# Exergy of waste heat in an immersion-coolant stream

## Problem

A dielectric immersion liquid leaves a tank of servers at $T_s=$ 328 K, gives up heat to a heating network in a counterflow exchanger, and returns to the tank at $T_r=$ 313 K. The heat released by the liquid is $\dot Q=$ 500 kW. The network water enters the exchanger at $T_1=$ 303 K and leaves at $T_2=$ 321 K. The surroundings are at $T_0=$ 283 K. The specific heat capacity of the model liquid is assumed to be $c_p=$ 2000 J/(kg K).

Find

1. the mass flow of the liquid,
2. the exergy fraction of the released heat and the exergy rate,
3. the error made by using the arithmetic mean temperature of the liquid in a Carnot factor,
4. the exergy rate that reaches the network water and the rate destroyed in the exchanger.

**Premises.** The flow is steady. Each stream has a constant heat capacity, equal inlet and outlet pressures, and no change of kinetic or potential energy. All heat released by the liquid enters the water. The surroundings stay at $T_0<T_r<T_s$.

**Conventions.** $\dot Q$ is positive when it leaves the liquid, and work is positive when it is delivered. Exergy here means the greatest work rate obtainable while the liquid goes from $T_s$ to $T_r$ and heat is otherwise exchanged with the surroundings alone. It is the difference between the flow exergies at supply and return.

## Result

The exergy fraction of the released heat is

$$\varphi=\frac{\dot E}{\dot Q}=1-\frac{T_0\ln(T_s/T_r)}{T_s-T_r}=1-\frac{T_0}{T_{\mathrm{lm}}},\qquad T_{\mathrm{lm}}=\frac{T_s-T_r}{\ln(T_s/T_r)} .$$

For a small temperature drop around $T_m=(T_s+T_r)/2$ it tends to $1-T_0/T_m$.

| Quantity | Value |
|---|---|
| Mass flow of the liquid | 16.7 kg/s |
| Exergy fraction $\varphi$ | 0.1168 |
| Exergy rate released by the liquid | 58.4 kW |
| Excess of $1-T_0/T_m$ over $\varphi$ | 1.61 × 10⁻⁴ |
| Exergy rate gained by the water | 46.3 kW |
| Exergy rate destroyed in the exchanger | 12.1 kW |

## Solution

### Derivation of the exergy fraction

Let $\dot C=\dot m c_p$ be the heat capacity rate of the liquid. At equal inlet and outlet pressures, its enthalpy and entropy rates fall by

$$\dot Q=\dot C\,(T_s-T_r),\qquad \Delta\dot S=\int_{T_r}^{T_s}\frac{\dot C\,dT}{T}=\dot C\ln\frac{T_s}{T_r}.$$

Let a steady device take in this heat, deliver work at the rate $\dot W$ and reject heat at the rate $\dot Q_0$ to the surroundings. The energy and entropy balances are

$$\dot W=\dot Q-\dot Q_0,\qquad \frac{\dot Q_0}{T_0}-\dot C\ln\frac{T_s}{T_r}=\dot\sigma\ge 0,$$

where $\dot\sigma$ is the entropy production rate. Eliminating $\dot Q_0$ gives

$$\dot W=\dot C\left[(T_s-T_r)-T_0\ln\frac{T_s}{T_r}\right]-T_0\dot\sigma .$$

The greatest work rate belongs to $\dot\sigma=0$. Division by $\dot Q=\dot C(T_s-T_r)$ yields the stated $\varphi$.

The bound is reached by a chain of reversible engines along the stream. The engine at liquid temperature $T$ receives $\dot C\,dT$ and delivers the Carnot work $(1-T_0/T)\,\dot C\,dT$. The sum over the chain is

$$\int_{T_r}^{T_s}\left(1-\frac{T_0}{T}\right)\dot C\,dT=\dot C\left[(T_s-T_r)-T_0\ln\frac{T_s}{T_r}\right].$$

Thus $\varphi$ is the average Carnot factor over the temperature drop. The heat capacity rate cancels, so $\varphi$ does not depend on the assumed $c_p$.

### Derivation of the small-drop form

Set $\delta=(T_s-T_r)/(T_s+T_r)$. Then $T_s=T_m(1+\delta)$, $T_r=T_m(1-\delta)$ and $T_s-T_r=2T_m\delta$. With $\ln[(1+\delta)/(1-\delta)]=2\,\mathrm{artanh}\,\delta$,

$$\varphi=1-\frac{T_0}{T_m}\,\frac{\mathrm{artanh}\,\delta}{\delta}
=1-\frac{T_0}{T_m}\left(1+\frac{\delta^2}{3}+\frac{\delta^4}{5}+\dots\right).$$

For $\delta\to0$ this becomes $1-T_0/T_m$. Every correction term in the bracket is positive, so the mean-temperature form overestimates $\varphi$. Since each coefficient after $1/3$ is smaller than $1/3$, comparison with a geometric series bounds the excess:

$$\frac{T_0}{T_m}\frac{\delta^2}{3}<\left(1-\frac{T_0}{T_m}\right)-\varphi<\frac{T_0}{T_m}\frac{\delta^2}{3(1-\delta^2)} .$$

### 1. Mass flow

The temperature drop is $T_s-T_r=$ 15.0 K. Hence

$$\dot C=\frac{\dot Q}{T_s-T_r}=\frac{500\ \mathrm{kW}}{15.0\ \mathrm{K}}=33.3\ \mathrm{kW/K},$$

and $\dot m=\dot C/c_p=$ 16.7 kg/s. This flow is a result of the model, because it rests on the assumed $c_p$.

### 2. Exergy fraction and rate

The logarithmic mean temperature is

$$T_{\mathrm{lm}}=\frac{15.0\ \mathrm{K}}{\ln(328\ \mathrm{K}/313\ \mathrm{K})}=320.44\ \mathrm{K}.$$

Therefore

$$\varphi=1-\frac{283\ \mathrm{K}}{320.44\ \mathrm{K}}=0.1168,$$

$$\dot E=\varphi\dot Q=0.1168\times 500\ \mathrm{kW}=58.4\ \mathrm{kW}.$$

The Carnot factor at the supply temperature, $1-T_0/T_s=$ 0.1372, is larger than $\varphi$. It would apply if all the heat left the liquid at $T_s$, whereas the liquid cools as it releases heat.

### 3. Error of the mean-temperature form

The arithmetic mean is $T_m=$ 320.5 K, which gives

$$1-\frac{T_0}{T_m}=1-\frac{283\ \mathrm{K}}{320.5\ \mathrm{K}}=0.1170.$$

This exceeds $\varphi$ by 1.61 × 10⁻⁴. Multiplied by $\dot Q$, the excess is 80.6 W of exergy rate. The leading term $(T_0/T_m)\,\delta^2/3$, with $\delta=$ 0.0234, gives an excess fraction of 1.61 × 10⁻⁴.

### 4. Exergy passed to the network

Let $\dot C_w=\dot Q/(T_2-T_1)$ be the heat capacity rate of the water. Its enthalpy rate rises by $\dot Q$ and its entropy rate by $\dot C_w\ln(T_2/T_1)$. Its flow exergy therefore rises by $\varphi_w\dot Q$, where

$$\varphi_w=1-\frac{T_0\ln(T_2/T_1)}{T_2-T_1}
=1-\frac{283\ \mathrm{K}\times\ln(321\ \mathrm{K}/303\ \mathrm{K})}{18.0\ \mathrm{K}}=0.09270.$$

The water gains exergy at the rate

$$\dot E_w=\varphi_w\dot Q=0.09270\times 500\ \mathrm{kW}=46.3\ \mathrm{kW}.$$

The entropy production rate in the exchanger is the entropy gained by the water less that given up by the liquid:

$$\dot\sigma_x=\dot C_w\ln\frac{T_2}{T_1}-\dot C\ln\frac{T_s}{T_r}=42.7\ \mathrm{W/K}.$$

Multiplication by $T_0$ gives the destroyed exergy rate,

$$\dot E_d=T_0\dot\sigma_x=(\varphi-\varphi_w)\dot Q=12.1\ \mathrm{kW}.$$

The liquid is warmer than the water by 10.0 K at the cold end and by 7.0 K at the hot end. Both temperatures are linear in the heat transferred, so the difference is positive throughout and the heat flows from liquid to water everywhere.

The exergy destruction $\dot E_d=(\varphi-\varphi_w)\dot Q$ is the area between two curves when the Carnot factor $1-T_0/T$ of each stream is plotted against the heat transferred, here with $T_0=$ 283 K, the liquid between 313 K and 328 K, and the water between 303 K and 321 K. The curve of the liquid lies above that of the water throughout, and the gap narrows from 0.0298 at the cold end to 0.0188 at the hot end.

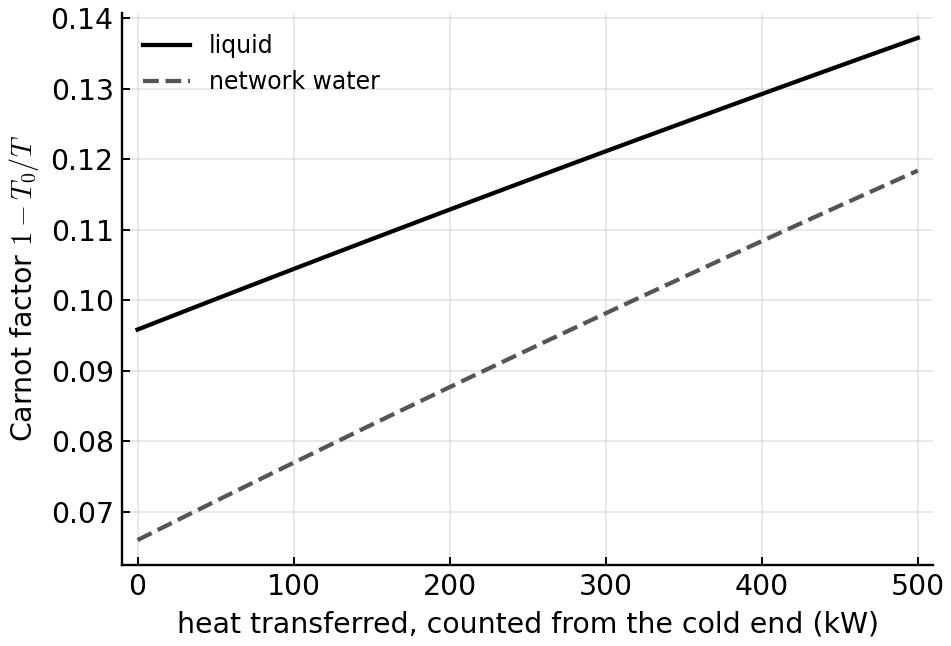

The network receives all of the heat but the fraction $\varphi_w/\varphi=$ 0.793 of the exergy released by the liquid. The rest is destroyed by heat transfer across the temperature difference.